# Wedge length in horizontal ribbon growth

## Model and conventions

A wide ribbon lies on its melt and is pulled horizontally at constant speed $V$. The coordinate $x$ runs in the pull direction from the tip of the solid, and $y$ runs downward from the flat top face. The solid fills $0<y<s(x)$. It starts with $s(0)=0$ and thickens by freezing on its underside until it leaves the melt at $x=l$ with $s(l)=t$. This region is the wedge, and $l$ is the wedge length. Flows of mass and heat are counted per unit width.

The premises are:

1. The wedge is steady in the laboratory frame, and the solid moves rigidly through it. The density $\rho$ of the solid, its conductivity $k$ and the latent heat per unit mass $L$ are constants.
2. The melt and the freezing interface are at the melting temperature $T_m$, so the melt conducts no heat to the interface.
3. The top face, at temperature $T_s(x)$, loses the flux $h(T_s-T_a)$ to an ambient at $T_a$. The coefficient $h$ is constant, and $\Delta T=T_m-T_a>0$.
4. Heat is conducted across the thickness; conduction along $x$ is omitted.
5. The heat that the solid gives up in cooling below $T_m$ is omitted. Problem 5 lifts this premise.

## Problem 1. The flux through one slice

Find the upward heat flux $q$ and the top temperature at a place where the solid has thickness $s$.

**Solution.** By premises 4 and 5, $\partial^2T/\partial y^2=0$. The temperature is therefore linear in $y$, and the upward flux $q=k\,\partial T/\partial y$ is the same at every depth of the slice.

> **Predict.** The heat crosses first the solid and then the surface. Do the conductances $k/s$ and $h$ add, or do their reciprocals?

The same flux passes through both, so the two temperature drops are

$$T_m-T_s=\frac{qs}{k},\qquad T_s-T_a=\frac{q}{h}.$$

Their sum is $\Delta T$. Hence the reciprocals, which are the thermal resistances per unit area, add:

$$q=\frac{\Delta T}{1/h+s/k}.\tag{1}$$

Define the scaled thickness $b=hs/k$, the ratio of internal resistance to surface resistance. Then

$$q=\frac{h\,\Delta T}{1+b},\qquad T_s=T_m-\Delta T\,\frac{b}{1+b}.\tag{2}$$

As the solid thickens, its top face gets colder and the flux falls.

## Problem 2. The slope of the wedge

Find a differential equation for $s(x)$.

**Solution.** Take a strip between $x$ and $x+dx$, fixed in the laboratory. Solid enters it at the mass rate $\rho Vs$ and leaves at the rate $\rho V(s+ds)$. The difference $\rho V\,ds$ freezes inside the strip and releases latent heat at the rate $\rho LV\,ds$.

> **Predict.** Where can this heat go, and at which end will the wedge be steepest?

The melt exchanges no heat with the interface, and none is conducted along $x$. The latent heat thus leaves through the top, at the rate $q\,dx$. With Eq. (1),

$$\rho LV\,\frac{ds}{dx}=q=\frac{\Delta T}{1/h+s/k}.\tag{3}$$

The right side decreases as $s$ grows, so the wedge is steepest at the tip. Its slope there is

$$\varepsilon=\frac{h\,\Delta T}{\rho LV}.\tag{4}$$

The tip slope does not contain $k$, because a layer of zero thickness has no internal resistance.

## Problem 3. The wedge length

Find the length needed to reach the thickness $t$. By what factor does it grow when $t$ is doubled at fixed speed?

**Solution.** Separate the variables in Eq. (3) and integrate from the tip:

$$\int_0^l dx=\frac{\rho LV}{\Delta T}\int_0^t\left(\frac1h+\frac sk\right)ds.$$

> **Predict.** Will the internal resistance enter with its final value $t/k$ or with a smaller one?

The resistance rises linearly with $s$, so its average over the thickness grown is its value at $s=t/2$. The integral gives

$$\boxed{\,l=\frac{\rho LV}{T_m-T_a}\left(\frac th+\frac{t^2}{2k}\right)}\tag{5}$$

under premises 1 to 5. Introduce the Biot number $\mathrm{Bi}=ht/k$ of the finished sheet. Then

$$l=l_0\left(1+\frac{\mathrm{Bi}}{2}\right),\qquad l_0=\frac{\rho LVt}{h\,\Delta T}=\frac t\varepsilon.\tag{6}$$

Here $l_0$ is the length for a solid without internal resistance, $k\to\infty$. The two terms of Eq. (5) are equal at $\mathrm{Bi}=2$.

Doubling $t$ doubles both $l_0$ and $\mathrm{Bi}$, so

$$\frac{l(2t)}{l(t)}=\frac{4(1+\mathrm{Bi})}{2+\mathrm{Bi}},$$

with $\mathrm{Bi}$ taken at the original thickness. The factor rises from 2 for $\mathrm{Bi}\to0$ to 4 for $\mathrm{Bi}\to\infty$.

The second term of Eq. (5) does not contain $h$. However strong the surface cooling, the length therefore exceeds

$$l_\infty=\frac{\rho LVt^2}{2k\,\Delta T}.\tag{7}$$

## Problem 4. The shape, and a check of premise 4

Find $s(x)$. Then use the resulting temperature field to bound the heat conducted along the ribbon.

**Solution.** Equation (5) holds for every intermediate pair $(x,s)$ in place of $(l,t)$. Define

$$x_0=\frac{\rho LVk}{h^2\Delta T},\qquad \xi=\frac{x}{x_0}.$$

The relation becomes $\xi=b+b^2/2$, whose nonnegative root gives

$$s(x)=\frac kh\left(\sqrt{1+\frac{2x}{x_0}}-1\right).\tag{8}$$

For $x\ll x_0$ this is the straight wedge $s\simeq\varepsilon x$. For $x\gg x_0$ it approaches the parabola $s\simeq\sqrt{2k\,\Delta T\,x/(\rho LV)}$.

Now scale the depth as $\eta=hy/k$ and the cooling below the melting point as $\theta=(T_m-T)/\Delta T$. The linear profile of Problem 1 reads

$$\theta_0=\frac{b-\eta}{1+b},\qquad \frac{\partial\theta_0}{\partial\eta}=-\frac1{1+b},\qquad \frac{\partial\theta_0}{\partial b}=\frac{1+\eta}{(1+b)^2}.\tag{9}$$

> **Predict.** Compare the heat conducted along the ribbon with the latent heat flow $\rho LVs$. Is their ratio of first or of second order in the slope?

The temperature depends on $x$ through $b$. Equation (9) gives

$$\left|\frac{\partial T/\partial x}{\partial T/\partial y}\right|=\frac{1+\eta}{1+b}\,\frac{ds}{dx}\le\frac{ds}{dx},$$

since $\eta\le b$. The heat conducted through a cross-section of height $s$ is thus at most $qs\,ds/dx$. By Eq. (3) this equals $\rho LVs\,(ds/dx)^2$. The ratio is of second order and at most $\varepsilon^2$, so the solution is consistent with premise 4 when $\varepsilon^2\ll1$.

## Problem 5. The heat given up by the cooling solid

Keep premises 1 to 4, but give the solid a constant specific heat $c$. Find lower and upper bounds on the length $l_c$ now needed to reach $t$.

> **Predict.** Does Eq. (5) now overestimate or underestimate the length?

**Solution.** The moving solid obeys $\rho cV\,\partial T/\partial x=k\,\partial^2T/\partial y^2$. With the Stefan number $\mathrm{St}=c\,\Delta T/L$, and with subscripts $\xi$ and $\eta$ for partial derivatives, this becomes

$$\mathrm{St}\,\theta_\xi=\theta_{\eta\eta}.$$

At the top face, premise 3 gives $\theta_\eta=\theta-1$. At the interface $\eta=b$, premise 2 gives $\theta=0$, and the latent heat balance gives $db/d\xi=-\theta_\eta$.

Define the weighted integral

$$M=\int_0^b(1+\eta)\,\theta\,d\eta.$$

Its moving upper limit contributes nothing to $dM/d\xi$, because $\theta$ vanishes there. Integration by parts and the three boundary conditions give

$$\mathrm{St}\,\frac{dM}{d\xi}=\Big[(1+\eta)\,\theta_\eta-\theta\Big]_0^b=1-(1+b)\frac{db}{d\xi}.$$

Integrating from the tip, where $b=M=0$, yields

$$\xi=b+\frac{b^2}{2}+\mathrm{St}\,M.\tag{10}$$

It remains to bound $M$. The maximum principle for the heat equation puts any negative minimum of $\theta$ on a boundary. The interface has $\theta=0$. A minimum at the top requires $\theta_\eta\ge0$, whereas a negative $\theta$ there gives $\theta_\eta=\theta-1<0$. Hence $\theta\ge0$, and it follows that $db/d\xi\ge0$.

Next take $w=\theta_0-\theta$, with $\theta_0$ evaluated at the actual thickness $b(\xi)$. By Eq. (9),

$$\mathrm{St}\,w_\xi-w_{\eta\eta}=\mathrm{St}\,\frac{1+\eta}{(1+b)^2}\frac{db}{d\xi}\ge0,$$

with $w=0$ at the interface and $w_\eta=w$ at the top. The same argument excludes a negative minimum of $w$. Thus $0\le\theta\le\theta_0$, and

$$0\le M\le\int_0^b(1+\eta)\,\frac{b-\eta}{1+b}\,d\eta=\frac{b^2(3+b)}{6(1+b)}.$$

Insert this in Eq. (10) at $b=\mathrm{Bi}$ and divide by $l/x_0=\mathrm{Bi}\,(2+\mathrm{Bi})/2$. The result is

$$l\le l_c\le l\,(1+\delta),\qquad \delta=\frac{\mathrm{St}\;\mathrm{Bi}\,(3+\mathrm{Bi})}{3(1+\mathrm{Bi})(2+\mathrm{Bi})}.\tag{11}$$

Equation (5) is therefore a lower bound, and the cooling of the solid adds at most the fraction $\delta$ to it.

## Problem 6. A thick silicon sheet

Model a silicon sheet by the following assumed round parameters. All results below belong to this model.

| Parameter | Assumed value |
|---|---|
| $\rho$ | 2300 kg/m³ |
| $L$ | 1.8 × 10⁶ J/kg |
| $T_m$ | 1700 K |
| $k$ | 20 W/(m K) |
| $c$ | 1000 J/(kg K) |
| $h$ | 2000 W/(m² K) |

The ambient is at 300 K, and a sheet of thickness 5 mm is to be pulled at 10 mm/s.

(a) Find the wedge length, and the flux and top temperature at the exit.

(b) Evaluate the checks of premises 4 and 5, and compare several thicknesses.

(c) Suppose the wedge is limited to the length $l_0$, calculated without internal resistance. Under premises 1 to 5, what thickness results, and what speed restores the target?

**Solution.** (a) The driving difference is $\Delta T$ = 1400 K, and $\mathrm{Bi}$ = 0.50. Equation (4) gives the tip slope $\varepsilon$ = 0.0676, so $l_0$ = 73.9 mm. By Eq. (6) the required wedge length is

**$l$ = 92.4 mm.**

Internal resistance lengthens the wedge by 25 %. By Eq. (2), the flux falls from 280 W/cm² at the tip to 187 W/cm² at the exit, where the top face is at 1233 K. Even with $h\to\infty$, Eq. (7) would require 18.5 mm.

(b) Conduction along the ribbon, evaluated as in Problem 4, is at most $\varepsilon^2$ = 0.46 % of the latent heat flow. The Stefan number is 0.778, so Eq. (11) gives $\delta$ = 0.121. With the specific heat included, the length lies between 92.4 mm and 104 mm. The addition of at most 11.2 mm is smaller than the 18.5 mm added by internal resistance.

The plot below shows the wedge length $l=l_0+l_\infty$ and its two terms against the thickness $t$, at $V$ = 10 mm/s and $h$ = 2000 W/(m² K). Thin sheets follow the linear term $l_0$, but the quadratic term $l_\infty$ overtakes it at $\mathrm{Bi}=2$, where $t$ = 20 mm. With the specific heat included, the length lies between the curves $l$ and $l(1+\delta)$.

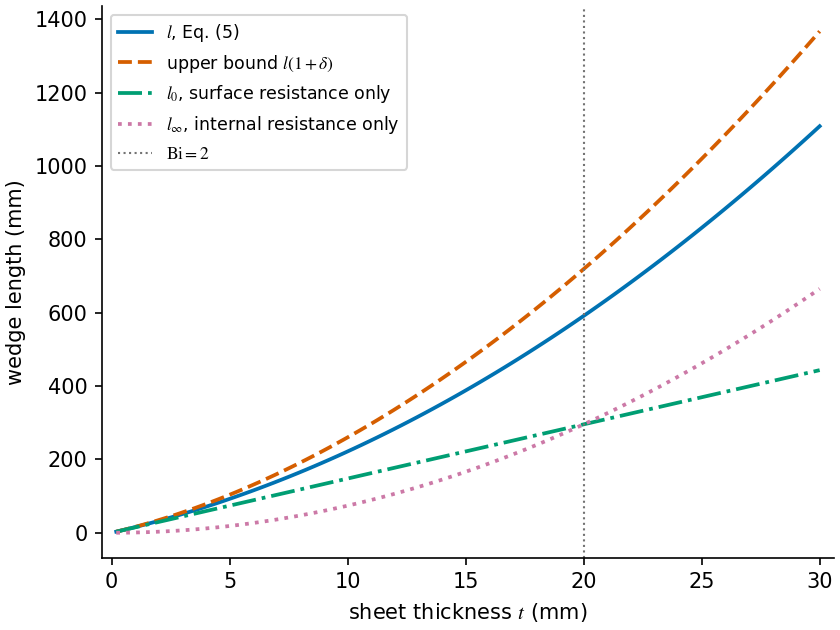

At the same speed and cooling, Eqs. (6) and (11) give:

| $t$ (mm) | $\mathrm{Bi}$ | $l_0$ (mm) | $l$ (mm) | $l(1+\delta)$ (mm) |
|---|---|---|---|---|
| 0.2 | 0.020 | 2.96 | 2.99 | 3.01 |
| 2 | 0.20 | 29.6 | 32.5 | 34.6 |
| 5 | 0.50 | 73.9 | 92.4 | 104 |
| 10 | 1.0 | 148 | 222 | 260 |

Doubling the target thickness multiplies $l$ by 2.40.

(c) The available length is too short by the factor $1+\mathrm{Bi}/2$.

> **Predict.** Does the thickness fall by this same factor? Must the speed?

Since $l_0/x_0=\mathrm{Bi}$, Eq. (8) gives

$$s(l_0)=\frac kh\left(\sqrt{1+2\,\mathrm{Bi}}-1\right),$$

which is 4.14 mm. This exceeds $t/(1+\mathrm{Bi}/2)$ = 4 mm, because the thinner sheet also has a lower average resistance.

The length in Eq. (5) is proportional to $V$, so the speed must fall by the full factor. To grow the sheet to 5 mm within 73.9 mm, the pull speed has to be $V/(1+\mathrm{Bi}/2)$ = 8 mm/s.